\section*{From moving atoms to the Voigt profile}

\textbf{Lecturer:} We use ordinary frequencies: $\Delta=\nu-\nu_0$ is the laser detuning from the rest-frame resonance $\nu_0$, and $\sigma$ and $\gamma$ below are also in hertz. Line profiles have unit area in $\Delta$.

\subsection*{Problem 1: the Doppler width}

\textbf{Lecturer:} Atoms of mass $m$ form a gas at temperature $T$ without drift. Each absorbs only at $\nu_0$ in its own frame. Find the profile and its full width at half maximum (FWHM), to first order in $v/c$.

\textbf{Student:} The atoms move in three dimensions. Shouldn't the distribution of speeds enter?

\textbf{Lecturer:} The first-order shift contains only the component $v$ along the beam. The Maxwell distribution of that component is
\begin{equation}
p(v)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)} .
\end{equation}
An atom moving with the beam sees the frequency $\nu(1-v/c)$, so it is resonant at $\nu=\nu_0(1+v/c)$. Hence $\Delta=\nu_0v/c$, and $G(\Delta)=p(v)\,c/\nu_0$ gives
\begin{equation}
G(\Delta)=\frac{e^{-\Delta^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}},\qquad
\sigma=\nu_0\sqrt{\frac{k_BT}{mc^2}} .
\end{equation}
Half the peak value is reached at $\Delta^2=2\sigma^2\ln2$. The full width is therefore
\begin{equation}
\Delta\nu_D=2\sigma\sqrt{2\ln2}=\nu_0\sqrt{\frac{8k_BT\ln2}{mc^2}} .
\end{equation}

\subsection*{Problem 2: the atom at rest}

\textbf{Lecturer:} Now give one atom at rest a coherence that decays at the rate $2\pi\gamma$. A weak field drives it with real Rabi frequency $\Omega$. Find its steady absorption profile in the rotating-wave approximation.

\textbf{Student:} Why can't I just assume a Lorentzian?

\textbf{Lecturer:} Because the equation of motion supplies it, and fixes what $\gamma$ means. In the frame rotating with the field,
\begin{equation}
\frac{H}{\hbar}=-2\pi\Delta\,|e\rangle\langle e|-\frac{\Omega}{2}\bigl(|e\rangle\langle g|+|g\rangle\langle e|\bigr).
\end{equation}
The commutator with the density matrix, plus the decay, gives
\begin{equation}
\dot\rho_{eg}=-2\pi(\gamma-i\Delta)\rho_{eg}+\frac{i\Omega}{2}(\rho_{gg}-\rho_{ee}).
\end{equation}
The field excites the atom at the rate $R=\Omega\,\mathrm{Im}\,\rho_{eg}$. To lowest order in $\Omega$ we set $\rho_{gg}-\rho_{ee}=1$. The steady state is then
\begin{equation}
\rho_{eg}=\frac{i\Omega}{4\pi(\gamma-i\Delta)},\qquad
R=\frac{\Omega^2}{4\pi}\,\frac{\gamma}{\Delta^2+\gamma^2}.
\end{equation}
Since $\int\gamma/(\Delta^2+\gamma^2)\,d\Delta=\pi$, the profile of unit area is
\begin{equation}
L(\Delta)=\frac{1}{\pi}\,\frac{\gamma}{\Delta^2+\gamma^2}.
\end{equation}
So $\gamma$ is the half width at half maximum (HWHM).

\textbf{Student:} Then is $2\pi\gamma$ the spontaneous emission rate $A$?

\textbf{Lecturer:} No. If spontaneous emission to the ground state is the only damping, the excited-state population decays at $A$ and the coherence at $A/2$. This gives $\gamma=A/(4\pi)$.

\subsection*{Problem 3: both broadenings together}

\textbf{Lecturer:} Combine the two results. Assume that each atom keeps its velocity while its coherence decays, and that $\gamma>0$ is the same for every velocity.

\textbf{Student:} Why not add the two widths?

\textbf{Lecturer:} The premises tell us to average absorption rates, not to add widths. With $u=\nu_0v/c$, an atom sees the detuning $\Delta-u$ once the second-order product $\Delta v/c$ is dropped. Averaging over $u$ gives a convolution:
\begin{equation}
V(\Delta)=\int_{-\infty}^{\infty}G(u)\,L(\Delta-u)\,du .
\end{equation}
Write the Lorentzian as
\begin{equation}
L(x)=\mathrm{Re}\,\frac{i}{\pi(x+i\gamma)}
\end{equation}
and substitute $u=\sigma\sqrt2\,t$. With the Faddeeva function, defined for $\mathrm{Im}\,z>0$ by
\begin{equation}
w(z)=\frac{i}{\pi}\int_{-\infty}^{\infty}\frac{e^{-t^2}}{z-t}\,dt ,
\end{equation}
the average becomes
\begin{equation}
V(\Delta)=\frac{\mathrm{Re}\,w(z)}{\sigma\sqrt{2\pi}},\qquad
z=\frac{\Delta+i\gamma}{\sigma\sqrt2}.
\end{equation}

\textbf{Student:} You have given the integral a name. How do I evaluate it?

\textbf{Lecturer:} For $\mathrm{Im}\,z>0$ we have $i/(z-t)=\int_0^\infty e^{i(z-t)s}ds$. Doing the Gaussian integral over $t$ first leaves
\begin{equation}
w(z)=\frac{1}{\sqrt\pi}\int_0^\infty e^{izs-s^2/4}\,ds
=e^{-z^2}\,\mathrm{erfc}(-iz),
\end{equation}
where the last step completes the square, $izs-s^2/4=-z^2-(s/2-iz)^2$. At line centre this gives
\begin{equation}
\frac{V(0)}{G(0)}=e^{\gamma^2/(2\sigma^2)}\,\mathrm{erfc}\!\left(\frac{\gamma}{\sigma\sqrt2}\right).
\end{equation}

\subsection*{Problem 4: the far wings}

\textbf{Lecturer:} Find $V$ for $|\Delta|\to\infty$ at fixed $\sigma$ and $\gamma$.

\textbf{Student:} Suppose $\sigma$ is far larger than $\gamma$. Shouldn't the wings then be Gaussian?

\textbf{Lecturer:} Let the integral decide. Put $f(s)=e^{-s^2/4}$ and integrate by parts five times. Each step produces a factor $i/z$. At $s=0$ we have $f=1$, $f''=-1/2$ and $f'=f'''=0$, so
\begin{equation}
w(z)=\frac{i}{\sqrt\pi}\left(\frac1z+\frac{1}{2z^3}\right)+O(|z|^{-5}).
\end{equation}
The remainder is bounded this way because $|e^{izs}|\le1$ and the derivatives of $f$ are integrable. Insert $z$ and take the real part:
\begin{equation}
V=\frac{\gamma}{\pi}\left[\frac{1}{\Delta^2+\gamma^2}
+\frac{\sigma^2(3\Delta^2-\gamma^2)}{(\Delta^2+\gamma^2)^3}\right]+O(|\Delta|^{-5}).
\end{equation}
Expanding in $1/\Delta$ gives
\begin{equation}
V=\frac{\gamma}{\pi\Delta^2}\left[1+\frac{3\sigma^2-\gamma^2}{\Delta^2}+O(|\Delta|^{-3})\right].
\end{equation}
The leading wing is $\gamma/(\pi\Delta^2)$. It does not contain $\sigma$.

\textbf{Student:} Where did the temperature go?

\textbf{Lecturer:} Into the correction $3\sigma^2/\Delta^2$. The share of atoms Doppler-shifted into resonance falls as $e^{-\Delta^2/(2\sigma^2)}$, faster than any power of $\Delta$. What remains is the off-resonant response of the other atoms, and its leading term is the same for every fixed velocity.

\subsection*{Problem 5: aluminium atoms in a sputter plasma}

\textbf{Lecturer:} Aluminium atoms of mass 26.98 amu are thermalised at 500 K in a sputter-deposition plasma. Model their absorption by one two-level line with an assumed vacuum wavelength of 400 nm and an assumed HWHM $\gamma$ of 10 MHz. Find the Doppler width, the reduction of the peak, and the profile at a detuning of 10 GHz.

\textbf{Student:} The Doppler width first. With $\nu_0=c/\lambda_0$, I get $\sigma=\sqrt{k_BT/m}/\lambda_0$, which is 0.981 GHz. The FWHM is 2.31 GHz.

\textbf{Lecturer:} And the Lorentzian part?

\textbf{Student:} The ratio $\gamma/\sigma$ is 0.0102, and the centre formula gives $V(0)/G(0)$ as 0.992. Why carry the Lorentzian at all?

\textbf{Lecturer:} Compare the Gaussian with the leading wing. They are equal when $x=|\Delta|/\sigma$ satisfies
\begin{equation}
x^2e^{-x^2/2}=\sqrt{\frac{2}{\pi}}\,\frac{\gamma}{\sigma}.
\end{equation}
The left side decreases for $x>\sqrt2$. Its root there is $x=$ 3.88, or a detuning of 3.81 GHz. Beyond it the Gaussian lies below the wing formula.

The plot below compares the full profile with the Gaussian and the leading wing on a logarithmic scale, at fixed $\sigma=$ 0.981 GHz and $\gamma=$ 10 MHz. The full profile follows the Gaussian in the core, leaves it near the marked crossing and then approaches the wing formula, while the Gaussian keeps plunging.

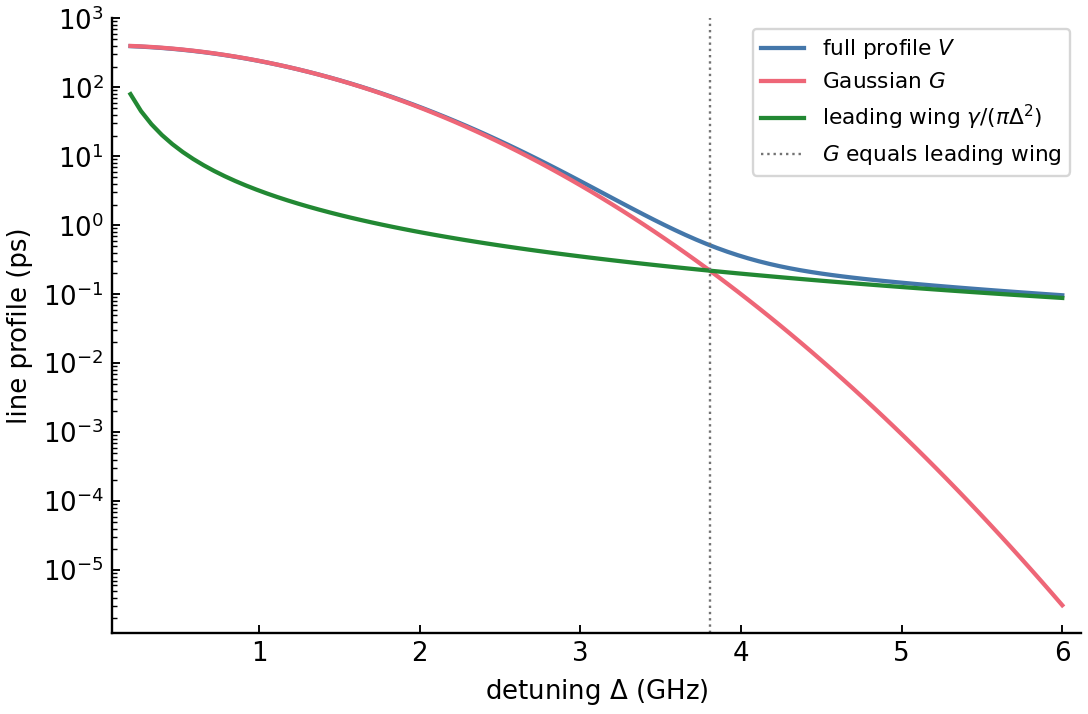

\textbf{Student:} So the requested detuning is on the Lorentzian side.

\textbf{Lecturer:} Yes. A unit-area profile in frequency has the unit of time. There $\gamma/(\pi\Delta^2)$ is 0.0318 ps, and the full expression with $w(z)$ gives 0.0328 ps.

\textbf{Student:} They differ. Is the wing law wrong?

\textbf{Lecturer:} It is the leading term. The full profile exceeds it by 3.04\%, while the correction $(3\sigma^2-\gamma^2)/\Delta^2$ predicts 2.89\%.

\textbf{Student:} And if I had kept only the Gaussian?

\textbf{Lecturer:} You would have been too low by a factor whose decimal logarithm is 18.5. In this model the Doppler width sets the core of the line, and $\gamma$ sets the absorption at the requested detuning.